Donor-number variance after independent diffusion

A silicon crystal holds phosphorus donors that move during an anneal of duration t. N is the number of them found afterwards inside a device volume Ω. This page derives the variance of N for two kinds of source.

• Counted source. The n donors start at known points, and donor i ends in Ω with probability pᵢ. Then Var N = Σ pᵢ(1 − pᵢ), which is at most the mean Σ pᵢ.
• Poisson source. The start points form a Poisson population with mean density C₀. Then N has a Poisson distribution at each time t, and its mean and variance both equal the integral over Ω of the mean concentration C(r,t).

In both cases the variance refers to repeated runs of the same preparation and anneal. C is the average concentration over those runs, not the set of spikes present in one run.

1. Premises and notation

P1. Donors are neither created nor lost. N counts them by position, whatever their charge state.

P2. Given the start points, the motions of different donors are statistically independent. The law of motion of one donor does not depend on where the others are.

P3. All donors follow the same law of motion. A donor that starts at r′ has at time t the probability density G(r,t|r′) of being at r. Its probability of being in Ω is

  p(r′,t) = ∫_Ω G(r,t|r′) d³r.

P4. The silicon fills the half-space z > 0, its surface z = 0 reflects donors, and the diffusivity D is a constant scalar. This premise fixes G, and it enters in section 8.

E denotes the average over runs, Var the variance and Cov the covariance. The mean of N is μ. Sums over i run over the n donors of a counted source.

2. One donor

Let Bᵢ = 1 if donor i is in Ω at time t, and Bᵢ = 0 if it is not. With pᵢ = p(rᵢ,t),

  E[Bᵢ] = 1·pᵢ + 0·(1 − pᵢ) = pᵢ.

Since 0² = 0 and 1² = 1, Bᵢ² = Bᵢ, and so E[Bᵢ²] = pᵢ. Therefore

  Var Bᵢ = E[Bᵢ²] − E[Bᵢ]² = pᵢ − pᵢ² = pᵢ(1 − pᵢ).

The variance vanishes for pᵢ = 0 and for pᵢ = 1, where the outcome is certain.

3. Counted source

The number in the device is N = Σ Bᵢ. Averages add, so

  μ = Σ pᵢ.

The mean concentration is C(r,t) = Σ G(r,t|rᵢ). Integrating it over Ω gives Σ pᵢ, so μ = ∫_Ω C d³r.

For the variance, expand the square of the sum:

  Var N = Σ Var Bᵢ + Σ_{i≠j} Cov(Bᵢ,Bⱼ).

By P2, E[BᵢBⱼ] = pᵢpⱼ for i ≠ j, so each covariance is pᵢpⱼ − pᵢpⱼ = 0. This leaves

  Var N = Σ pᵢ(1 − pᵢ) = μ − Σ pᵢ².  (counted source)

The subtracted sum is not negative, so Var N ≤ μ. Equality requires every pᵢ to be zero.

A sharper bound follows from the average probability q = μ/n. Write pᵢ = q + (pᵢ − q) and square. The cross term 2q Σ(pᵢ − q) vanishes by the definition of q, so

  Σ pᵢ² = nq² + Σ(pᵢ − q)².

Inserting this gives

  Var N = μ(1 − μ/n) − Σ(pᵢ − q)².

Hence Var N ≤ μ(1 − μ/n), with equality when all donors have the same probability. At a given mean, unequal probabilities lower the variance.

Without independence the bound Var N ≤ μ can fail. Suppose that two donors move as a bound pair, so that both are in Ω with probability p or neither is. Then N = 2B with a single indicator B. The mean is 2p and the variance is 4p(1 − p), which exceeds the mean for 0 < p < 1/2.

4. Generating function

The Poisson case needs the whole distribution of N, which is carried by

  H(s) = E[s^N] = Σₖ P(N = k) sᵏ.

The coefficients of this power series are the probabilities, so two counts with the same H near s = 0 have the same distribution. Where H can be differentiated at s = 1,

  H′(1) = E[N], H″(1) = E[N(N − 1)],

and therefore

  Var N = H″(1) + H′(1) − H′(1)².

For one donor, E[s^Bᵢ] = (1 − pᵢ) + pᵢs. For independent donors the average of the product is the product of the averages, so a counted source has

  H(s) = Π (1 − pᵢ + pᵢs).

Differentiation gives H′(1) = Σ pᵢ and H″(1) = Σ_{i≠j} pᵢpⱼ = μ² − Σ pᵢ². The variance formula then returns μ − Σ pᵢ², in agreement with section 3.

For a Poisson number K with mean m,

  E[aᴷ] = Σₖ e^(−m) mᵏaᵏ/k! = e^(−m) e^(ma) = exp[m(a − 1)].

With a = s, the derivatives at s = 1 are m and m², so the variance is m² + m − m² = m.

5. Poisson source

The source population is defined by a mean density C₀(r′) with a finite total M₀ = ∫ C₀ d³r′ > 0. The number K of source donors is Poisson with mean M₀. Given K, the start points are drawn independently with probability density C₀/M₀. Point sources are allowed in C₀, and integrals over them are read as sums.

Step 1: a single source donor. Its start point is random, so average p over the start density:

  q = (1/M₀) ∫ C₀(r′) p(r′,t) d³r′.

This is the probability that a source donor ends in Ω when its start point is not known.

Step 2: a given number K. Start points and motions are independent from donor to donor. Each of the K donors therefore contributes the same factor 1 − q + qs:

  E[s^N | K] = (1 − q + qs)ᴷ.

Step 3: average over K. Use the Poisson sum of section 4 with m = M₀ and a = 1 − q + qs, for which a − 1 = q(s − 1):

  H(s) = exp[M₀q(s − 1)].

This is the generating function of a Poisson number with mean M₀q. Since the generating function fixes the distribution, N is Poisson.

Step 4: identify the mean. Insert the definitions of q and p:

  M₀q = ∫ C₀(r′) ∫_Ω G(r,t|r′) d³r d³r′.

The integrand is not negative, so Tonelli's theorem allows the order of integration to be exchanged:

  M₀q = ∫_Ω C(r,t) d³r, C(r,t) = ∫ G(r,t|r′) C₀(r′) d³r′.

C is the mean concentration after the anneal. Thus

  Var N = μ = ∫_Ω C(r,t) d³r.  (Poisson source)

The time t was arbitrary, so the statement holds at each time. The four steps used P1 to P3 and no particular form of G.

6. Other source counts

Let K have any distribution with finite variance and nonzero mean, and keep the independent start points of section 5. Given K, N is a sum of K independent indicators with common probability q. Its conditional mean is Kq and its conditional variance is Kq(1 − q). The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

  Var N = q(1 − q) E[K] + q² Var K.

Divide by E[N] = qE[K], and define the ratios F_N = Var N/E[N] and F_K = Var K/E[K]:

  F_N = 1 + q(F_K − 1).

A fixed count has F_K = 0 and gives F_N = 1 − q. A Poisson count has F_K = 1 and gives F_N = 1 for each q. Diffusion multiplies the source's departure from F = 1 by q, so a small q brings F_N close to 1.

A fixed number of donors at random start points therefore has variance μ(1 − μ/n). For n known start points with the same mean μ, section 3 gives a variance lower by Σ(pᵢ − q)².

7. What counting removes, and what two devices share

Let S stand for a complete record of a Poisson source: the number K and the start points R₁ to R_K. Once S is known, the source is a counted one, and section 3 gives

  Var(N|S) = Σ p(Rᵢ,t)[1 − p(Rᵢ,t)].

For a bounded function φ, the average of Σ φ(Rᵢ) over sources is M₀ times the average of φ for one start point. That product is ∫ C₀φ d³r′. With φ = p(1 − p),

  E[Var(N|S)] = ∫ C₀ p(1 − p) d³r′.

The total variance is ∫ C₀ p d³r′ by section 5. By the law of total variance, the remainder is the variance of the conditional mean:

  Var(E[N|S]) = ∫ C₀ p² d³r′.

The first part comes from random motion and the second from the random source. Averaged over sources, recording the source removes the second part. If C₀ consists of one unit point source at each rᵢ, the two parts are Σ pᵢ(1 − pᵢ) and Σ pᵢ². The first is the counted-source variance for the same points.

Now take two devices with separate volumes A and B. For a counted source, let aᵢ and bᵢ be the probabilities that donor i ends in A and in B. A donor cannot be in both, so the product of its two indicators is zero and their covariance is 0 − aᵢbᵢ. Different donors contribute no covariance. Hence

  Cov(N_A,N_B) = −Σ aᵢbᵢ.

The variance of the difference of the two counts is

  Var(N_A − N_B) = Σ aᵢ(1 − aᵢ) + Σ bᵢ(1 − bᵢ) + 2Σ aᵢbᵢ
         = μ_A + μ_B − Σ(aᵢ − bᵢ)².

For a Poisson source, let q_A and q_B be the corresponding probabilities averaged over the start point. Given K, the joint generating function is (1 − q_A − q_B + q_A s + q_B u)ᴷ. Averaging over K gives

  E[s^(N_A) u^(N_B)] = exp[M₀q_A(s − 1)] exp[M₀q_B(u − 1)].

The result is a product of a function of s and a function of u, so the two counts are independent. Their difference has variance μ_A + μ_B. A counted donor with aᵢ = bᵢ therefore gives no reduction of the difference variance below this value.

8. Probabilities for diffusion in a half-space

P4 now supplies G. In one dimension, take

  g(u,t) = exp[−u²/(4Dt)]/√(4πDt).

Direct differentiation gives

  ∂g/∂t = [u²/(4Dt²) − 1/(2t)] g,
  ∂²g/∂u² = [u²/(4D²t²) − 1/(2Dt)] g.

The first line is D times the second, so g obeys the diffusion equation. Its integral over all u is 1 and its variance is 2Dt. As t → 0 the variance vanishes, and g describes a donor that starts at u = 0.

For the half-space, add an image source at −z′:

  G(r,t|r′) = g(x − x′,t) g(y − y′,t) [g(z − z′,t) + g(z + z′,t)].

Each factor obeys its one-dimensional diffusion equation, so by the product rule G obeys ∂G/∂t = D∇²G. The slope of g is odd in u, so the slopes of the two terms in z cancel at z = 0 and no donor crosses the surface. The image starts outside the silicon, so inside it the initial condition is a single donor at r′. The integral of the bracket over z > 0 equals the integral of g over the whole line, which is 1. This agrees with P1.

Let Ω be the box |x| < w/2, |y| < w/2, 0 < z < d. Define λ = 2√(Dt) and use ∫₀ᵇ g(u,t) du = ½ erf(b/λ). The x factor of p is

  X(x′) = ½[erf((w/2 − x′)/λ) + erf((w/2 + x′)/λ)].

The y factor is X(y′). In the z direction, the direct term gives ½[erf((d − z′)/λ) + erf(z′/λ)]. The image term gives ½[erf((d + z′)/λ) − erf(z′/λ)]. The terms in erf(z′/λ) cancel in the sum:

  Z(z′) = ½[erf((d − z′)/λ) + erf((d + z′)/λ)].

Thus

  p(r′,t) = X(x′) X(y′) Z(z′).

Short times. For a start point inside the box, the arguments of all the error functions tend to +∞ as t → 0, so p → 1. A counted set that starts inside the box therefore has Var N → 0. A Poisson source in the same box keeps Var N = μ.

Long times. Since g ≤ 1/√(4πDt), the kernel obeys G ≤ 2/(4πDt)^(3/2), where the factor 2 comes from the image. With the device volume |Ω| = w²d, each probability obeys

  pᵢ ≤ 2|Ω|/(4πDt)^(3/2).

Also Σ pᵢ² ≤ p_max Σ pᵢ, where p_max is the largest pᵢ. For a counted source this gives

  0 ≤ 1 − Var N/μ ≤ 2|Ω|/(4πDt)^(3/2).

The right side tends to zero as t → ∞, so the ratio of variance to mean tends to the Poisson value 1. To guarantee a departure of at most ε, it suffices to anneal for

  t_ε = (2|Ω|/ε)^(2/3)/(4πD).

9. Numerical illustration: 16 counted phosphorus donors

One donor starts at each point of a 4 × 4 square grid in silicon. The grid spacing is 10 nm, the grid is centred on x = y = 0, and its depth is z′ = 10 nm. The device box has w = 40 nm and d = 20 nm, so all donors start inside. The anneal lasts 60 s. The diffusivity is an assumed model parameter, D = 10⁻¹⁴ cm²/s, so the numbers below belong to this model.

The diffusion length is λ = 2√(Dt) = 15.5 nm. The grid coordinates are ±5.0 nm and ±15 nm, for which

  X(inner) = 0.903, X(outer) = 0.675, Z = 0.816.

Products of these factors give three classes of donor:

• 4 corner donors with p = 0.372
• 8 edge donors with p = 0.498
• 4 central donors with p = 0.666

The mean number in the device is

  μ = 4p(corner) + 8p(edge) + 4p(central) = 8.14.

The sum of squares, with the same weights, is Σ pᵢ² = 4.31. The counted-source variance is therefore

  Var N = μ − Σ pᵢ² = 3.82,

and the standard deviation is 1.96 donors.

Three preparations with the same mean concentration C(r,t) can now be compared. In the second and third, each donor independently draws its start point from the 16 grid points with equal probability, and several donors may draw the same point.

Preparation | mean | variance | standard deviation
One donor at each grid point | 8.14 | 3.82 | 1.96
Fixed count 16, random grid points | 8.14 | 4.00 | 2.00
Poisson count of mean 16, random grid points | 8.14 | 8.14 | 2.85

The first row uses section 3, the second uses μ(1 − μ/n), and the third uses section 5. The variance rises from row to row although C is the same in all three. The mean concentration alone therefore does not determine the number variance; the statistics of the source are needed as well.

For the counted set, the ratio of variance to mean is 0.470 after this anneal. The long-time bound guarantees a ratio within 1 % of the Poisson value once the anneal lasts t_ε = 2740 s. At that time the box formula gives a mean of 0.150 donors and a departure 1 − Var N/μ of 0.935 %, which lies inside the bound.

The short-time and long-time limits of section 8 appear when the anneal time is varied, with the grid, the box and D = 10⁻¹⁴ cm²/s held fixed. The plot shows the variance of N for one donor at each grid point and for the Poisson source with the same mean concentration. The counted-source variance starts near zero, passes through a maximum and then approaches the Poisson variance, which falls as donors leave the box.

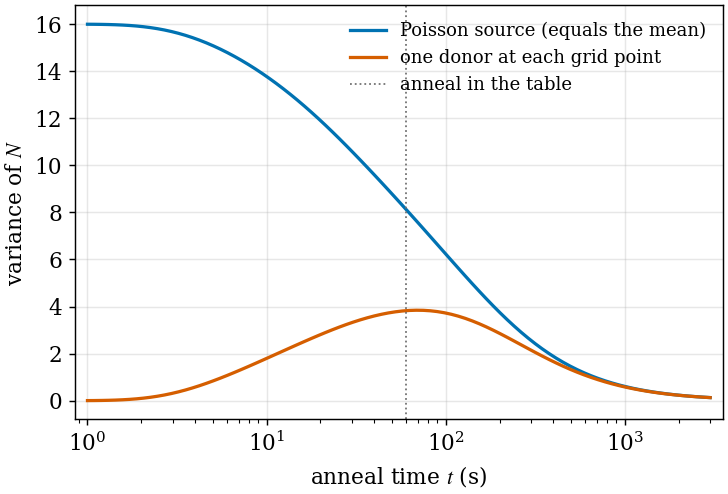

